# Zusman's formula for polaron hopping, and its link to the adiabatic rate

## Question

I am modelling a small polaron that hops between two equivalent iron sites in a hematite-type oxide. The electronic coupling is $V=$ 40 meV. The golden-rule rate grows as $V^2$ without bound, so I want a rate that knows about the finite speed of lattice relaxation. I have met

$$k=\frac{k_{\rm GR}}{1+4\pi V^2\tau_L/(\hbar\lambda)},\qquad k=\frac{k_{\rm GR}\,k_{\rm BO}(V)}{k_{\rm GR}+k_{\rm BO}(0)} .$$

How does the first follow from diffusion with a delta sink? Where does the second come from, and what does it add at my coupling?

## Answer

The first formula is half the slow relaxation rate of two diffusion equations joined at the crossing point, to leading order in $k_BT/\lambda$. The second is an interpolation: it is motivated by limits which can each be derived, and it multiplies the first by the factor by which the coupling speeds up adiabatic barrier crossing.

### 1. Premises and conventions

Let $q$ be a classical lattice polarisation coordinate, scaled so that the polaron on site 1 has its minimum at $q=0$ and the polaron on site 2 at $q=1$. The diabatic free energies are

$$U_1(q)=\lambda q^2,\qquad U_2(q)=\lambda(q-1)^2 ,$$

where $\lambda$ is the reorganisation energy. They cross at $q=\tfrac12$, at height $\lambda/4$. Write $\beta=1/k_BT$. The further premises are:

1. The coupling $V$ is real, positive and independent of $q$. The adiabatic splitting at the crossing is twice $V$.
2. The medium is of Debye type: the coordinate is overdamped, and its mean displacement in a single well decays as $e^{-t/\tau_L}$. For the oxide, $\tau_L$ denotes the relaxation time of the lattice polarisation.
3. The barrier is high, $\lambda\gg k_BT$, and $V\ll\lambda$.
4. In the diabatic part of the derivation, electronic transfer is local in $q$ and of second order in $V$.

By premise 2, the Smoluchowski operator for site 1 is

$$L_1p=D\frac{\partial}{\partial q}\left(\frac{\partial p}{\partial q}+\beta U_1'\,p\right),\qquad D=\frac{k_BT}{2\lambda\tau_L}.$$

Its drift velocity is $-D\beta U_1'=-q/\tau_L$, as required. $L_2$ is the same operator with $U_2$. The normalised equilibrium density on site 1 and its value at the crossing are

$$p_{\rm eq}(q)=\sqrt{\frac{\lambda}{\pi k_BT}}\,e^{-\lambda q^2/k_BT},\qquad p_*=p_{\rm eq}(\tfrac12)=\sqrt{\frac{\lambda}{\pi k_BT}}\,e^{-\lambda/4k_BT}.$$

### 2. The delta sink

Hold $q$ fixed, so that the gap $\Delta=U_2-U_1=\lambda(1-2q)$ is constant. A polaron that starts on site 1 is on site 2 at time $t$ with the second-order probability $V^2\sin^2(\Delta t/2\hbar)/(\Delta/2)^2$. The time derivative is

$$\frac{V^2}{\hbar}\,\frac{\sin(\Delta t/\hbar)}{\Delta/2}\;\longrightarrow\;\frac{2\pi V^2}{\hbar}\,\delta(\Delta),$$

because $\int_{-\infty}^{\infty}\sin(x)/x\,dx=\pi$. By premise 4, this long-time form is reached before $q$ has moved appreciably. Since $|d\Delta/dq|=2\lambda$,

$$\frac{2\pi V^2}{\hbar}\,\delta(\Delta)=K\,\delta(q-\tfrac12),\qquad K=\frac{\pi V^2}{\hbar\lambda}.$$

Transfer back from site 2 has the same strength. The densities $p_1$ and $p_2$ therefore obey

$$\dot p_1=L_1p_1-K\delta(q-\tfrac12)(p_1-p_2),\qquad \dot p_2=L_2p_2+K\delta(q-\tfrac12)(p_1-p_2).$$

If site 1 stayed in internal equilibrium, its loss rate would be $Kp_*$. This is the golden-rule rate

$$k_{\rm GR}=Kp_*=\frac{V^2}{\hbar}\sqrt{\frac{\pi}{\lambda k_BT}}\,e^{-\lambda/4k_BT}.$$

### 3. The rate as a slow eigenvalue

Let $P_1$ and $P_2$ be the site populations. Rate kinetics for equivalent sites reads $\dot P_1=-k(P_1-P_2)=-\dot P_2$, so $P_1-P_2$ decays at the rate $\mu=2k$.

In the diffusion equations this decay belongs to the slowest mode that is odd under exchange of the sites:

$$p_1=\varphi(q)e^{-\mu t},\qquad p_2=-\varphi(1-q)e^{-\mu t},\qquad \int\varphi\,dq=1.$$

At the crossing $p_1-p_2=2\varphi(\tfrac12)e^{-\mu t}$, hence

$$L_1\varphi-2\varphi(\tfrac12)K\,\delta(q-\tfrac12)=-\mu\varphi .$$

Integration over $q$ removes the first term, since it is the derivative of a flux that vanishes at infinity. This leaves $\mu=2\varphi(\tfrac12)K$, that is,

$$k=K\varphi(\tfrac12).$$

So the task is to find how far transfer depletes the density at the crossing. Write $\varphi=p_{\rm eq}-\mu R$ with $\int R\,dq=0$. Since $L_1p_{\rm eq}=0$, the mode equation becomes

$$(L_1+\mu)R=p_{\rm eq}-\delta(q-\tfrac12).$$

On functions of zero integral $L_1$ has the eigenvalues $-n/\tau_L$ with $n=1,2,\dots$. Expansion in its eigenfunctions gives $R(\tfrac12)$ as a sum of positive terms with denominators $n/\tau_L-\mu$. Dropping $\mu$ on the left thus changes $R(\tfrac12)$ by a relative amount of at most $\mu\tau_L/(1-\mu\tau_L)$. By Section 4, $\mu\tau_L$ is exponentially small, so I drop it.

### 4. Depletion at the crossing

Set $R=p_{\rm eq}r$. Then $L_1R=D(p_{\rm eq}r')'$. Let $\Phi(q)=\int_{-\infty}^{q}p_{\rm eq}\,dq'$. One integration from $-\infty$ gives

$$Dp_{\rm eq}r'=\begin{cases}\Phi(q), & q<\tfrac12,\\ -[1-\Phi(q)], & q>\tfrac12.\end{cases}$$

The condition $\int p_{\rm eq}r\,dq=0$ fixes the constant in $r$. It gives $r(\tfrac12)=\int p_{\rm eq}(q)[r(\tfrac12)-r(q)]\,dq$. Writing the bracket as an integral of $r'$ and exchanging the order of integration yields

$$r(\tfrac12)=\frac1D\left[\int_{-\infty}^{1/2}\frac{\Phi^2}{p_{\rm eq}}\,dq+\int_{1/2}^{\infty}\frac{(1-\Phi)^2}{p_{\rm eq}}\,dq\right].$$

**First integral.** For a high barrier it comes from the neighbourhood of the crossing, where $\Phi\to1$ and $\Phi^2/p_{\rm eq}$ is largest. With $u=\tfrac12-q$,

$$\frac1{p_{\rm eq}}=\frac1{p_*}\,e^{-\beta\lambda u+\beta\lambda u^2}.$$

The exponential confines $u$ to the order of $k_BT/\lambda$, where $\beta\lambda u^2$ is of order $k_BT/\lambda$ and drops out at leading order. The integral is then $k_BT/(\lambda p_*)$.

**Second integral.** For $q\ge\tfrac12$ the Gaussian tail obeys $1-\Phi\le p_{\rm eq}k_BT/(2\lambda q)\le p_{\rm eq}k_BT/\lambda$. The integral is therefore at most $(k_BT/\lambda)^3p_*$. Relative to the first one this is $(k_BT/\pi\lambda)\,e^{-\lambda/2k_BT}$, which vanishes at leading order.

Therefore

$$R(\tfrac12)=p_*r(\tfrac12)=\frac{k_BT}{\lambda D}=2\tau_L .$$

This has a direct meaning: the drift speed at the crossing is $1/(2\tau_L)$, and the time integral of the density at a point left behind at constant speed is the inverse of that speed.

The dropped $\mu$ can now be checked. Because $\varphi(\tfrac12)=k/K$ is positive, $\mu R(\tfrac12)<p_*$. Restoring $\mu$ in the denominators makes $R(\tfrac12)$ larger, which tightens the bound. Hence $\mu\tau_L<p_*/2$ at leading order, and $p_*$ carries the factor $e^{-\lambda/4k_BT}$.

### 5. Zusman's formula

Insert $\varphi(\tfrac12)=p_*-2k\cdot2\tau_L$ into $k=K\varphi(\tfrac12)$:

$$k=k_{\rm GR}-4\tau_LK\,k .$$

Solving for $k$ gives

$$\boxed{k_{\rm Z}=\frac{k_{\rm GR}}{1+g},\qquad g=4\tau_LK=\frac{4\pi V^2\tau_L}{\hbar\lambda}}$$

For $g\to0$ it returns $k_{\rm GR}$. For $g\to\infty$ the coupling cancels:

$$k_{\rm Z}\to\frac{p_*}{4\tau_L}=\frac1{\tau_L}\sqrt{\frac{\lambda}{16\pi k_BT}}\,e^{-\lambda/4k_BT}.$$

The barrier in this limit is still the full crossing height $\lambda/4$. The delta sink transfers population between diabatic surfaces and leaves their shape alone, so the lowering of the barrier by the coupling has to come from elsewhere.

### 6. The adiabatic rate

Now let the polaron remain in the electronic ground state, with the same diffusion constant $D$ for the coordinate. With $y=q-\tfrac12$ the lower eigenvalue of the two-state Hamiltonian is

$$U_-(y)=\lambda\left(y^2+\tfrac14\right)-\sqrt{\lambda^2y^2+V^2}.$$

Its minima lie at $\pm y_m$ with $y_m^2=\tfrac14-V^2/\lambda^2$. Write the density as $e^{-\beta U_-}w(y)$. The flux is $J=-De^{-\beta U_-}w'$. For a high barrier, $J$ is constant across the barrier and $w$ is constant within each well, equal to $P_1/Z$ on the left and $P_2/Z$ on the right. Dividing $J$ by $De^{-\beta U_-}$ and integrating from minimum to minimum gives $J=k_{\rm BO}(V)(P_1-P_2)$ with

$$k_{\rm BO}(V)=\frac{D}{ZB},\qquad Z=\int_{-\infty}^0e^{-\beta U_-}dy,\qquad B=\int_{-y_m}^{y_m}e^{\beta U_-}dy .$$

Evaluate both integrals to leading order in $k_BT/\lambda$, at a fixed value of $v=V/k_BT$.

**Well.** Near $y=-\tfrac12$ the coupling shifts the energy by $-V^2/\lambda$. In units of $k_BT$ the shift is $v^2k_BT/\lambda$, which tends to zero. So $Z=\sqrt{\pi k_BT/\lambda}$.

**Barrier.** Put $y=(k_BT/\lambda)s$. The term $\beta\lambda y^2=s^2k_BT/\lambda$ drops out, and

$$B=e^{\lambda/4k_BT}\,\frac{k_BT}{\lambda}\int_{-\infty}^{\infty}e^{-\sqrt{s^2+v^2}}\,ds .$$

The substitution $s=v\sinh\theta$ turns the integral into $2v\int_0^\infty e^{-v\cosh\theta}\cosh\theta\,d\theta=2vK_1(v)$, where $K_1$ is the modified Bessel function of the second kind.

Together,

$$k_{\rm BO}(V)=\frac{k_{\rm BO}(0)}{vK_1(v)},\qquad k_{\rm BO}(0)=\frac{p_*}{4\tau_L}.$$

The second equation uses $vK_1(v)\to1$ for $v\to0$. Two consequences follow.

- $k_{\rm BO}(0)$, the diffusive rate over the cusp formed by the two diabats, equals the large-$g$ limit of Zusman's formula. Hence $g=k_{\rm GR}/k_{\rm BO}(0)$ and
$$k_{\rm Z}=\frac{k_{\rm GR}\,k_{\rm BO}(0)}{k_{\rm GR}+k_{\rm BO}(0)} .$$
- For $v\gg1$, $K_1(v)\to\sqrt{\pi/2v}\,e^{-v}$, so $k_{\rm BO}(V)\to k_{\rm BO}(0)\sqrt{2/(\pi v)}\,e^{V/k_BT}$. The exponential lowers the barrier from $\lambda/4$ to $\lambda/4-V$, and the square root accounts for the rounding of the cusp.

### 7. The interpolation

Ask for a single expression with three properties:

1. For $V\to0$ at fixed $\tau_L$ and $T$, it tends to $k_{\rm GR}$.
2. For $v\to0$ at fixed $g$, it is Zusman's formula.
3. For growing $V$ at fixed $\tau_L$ and $T$, with $V\ll\lambda$ and $g\gg1$, it tends to $k_{\rm BO}(V)$.

An obvious candidate puts $k_{\rm BO}(V)$ in both places of the last formula for $k_{\rm Z}$. It meets the first two conditions. But $k_{\rm GR}/k_{\rm BO}(V)=g\,vK_1(v)$, and the exponential decay of $K_1$ beats the power $V^2$ in $g$. With growing $V$ this candidate returns to $k_{\rm GR}$ and violates the third condition.

Keep $k_{\rm BO}(0)$ in the denominator instead:

$$\boxed{k=\frac{k_{\rm GR}\,k_{\rm BO}(V)}{k_{\rm GR}+k_{\rm BO}(0)}=\frac{k_{\rm GR}}{(1+g)\,vK_1(v)}}$$

Check the conditions in turn. For $V\to0$ both $g\to0$ and $vK_1\to1$, which leaves $k_{\rm GR}$. For $v\to0$ at fixed $g$ the Bessel factor alone becomes 1, which leaves $k_{\rm Z}$. For $g\gg1$ the term $k_{\rm BO}(0)$ in the denominator drops out, which leaves $k_{\rm BO}(V)$ with its lowered barrier.

These limits motivate the formula; they do not prove it in between, nor do they single it out among all possible functions. One further limit shows the choice that has been made. For $\tau_L\to0$ at fixed $v$, $k\to k_{\rm GR}/[vK_1(v)]$. This exceeds $k_{\rm GR}$, because $(vK_1)'=-vK_0<0$ makes $vK_1$ smaller than 1. The formula thus keeps the adiabatic enhancement even when relaxation is fast.

### 8. Numbers for the hematite-type hop

Take $T=$ 300 K and your $V=$ 40 meV. I add an assumed reorganisation energy $\lambda=$ 1.2 eV and an assumed relaxation time $\tau_L=$ 100 fs. The results belong to this overdamped two-site model and are not measured properties of hematite.

The two control parameters are

- $g=4\pi V^2\tau_L/(\hbar\lambda)=$ 2.55,
- $v=V/k_BT=$ 1.55, which gives $1/[vK_1(v)]=$ 2.49.

| Rate to the neighbouring site | Value in s⁻¹ |
|---|---|
| Golden rule, $k_{\rm GR}$ | 2.23 × 10⁸ |
| Cusp, $k_{\rm BO}(0)$ | 8.77 × 10⁷ |
| Zusman, $k_{\rm Z}$ | 6.30 × 10⁷ |
| Adiabatic, $k_{\rm BO}(V)$ | 2.19 × 10⁸ |
| Interpolation, $k$ | 1.57 × 10⁸ |

Finite relaxation divides the golden-rule rate by $1+g=$ 3.55. The lowered and rounded barrier then multiplies the result by 2.49. In this model the two effects partly cancel, and the interpolated rate is 0.703 times the golden-rule rate.

The interpolated rate follows the golden rule at weak coupling and approaches the adiabatic rate at strong coupling, while Zusman's rate levels off. The plot shows the four rates against $V$ at fixed $T=$ 300 K, $\lambda=$ 1.2 eV and $\tau_L=$ 100 fs, with your coupling marked in the crossover between these limits.

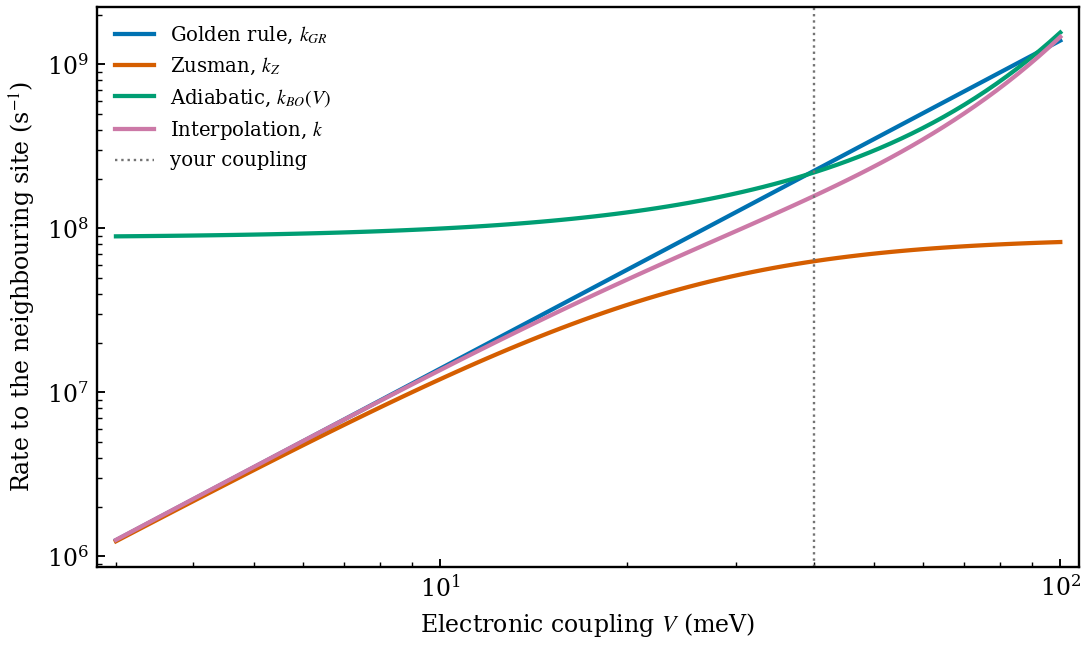

The leading-order step in $k_BT/\lambda$ can be tested for the same parameters. Numerical integration of $Z$ and $B$, both at $V$ and at zero coupling, changes the interpolated rate to 1.39 × 10⁸ s⁻¹, which is 0.886 times the closed-form value.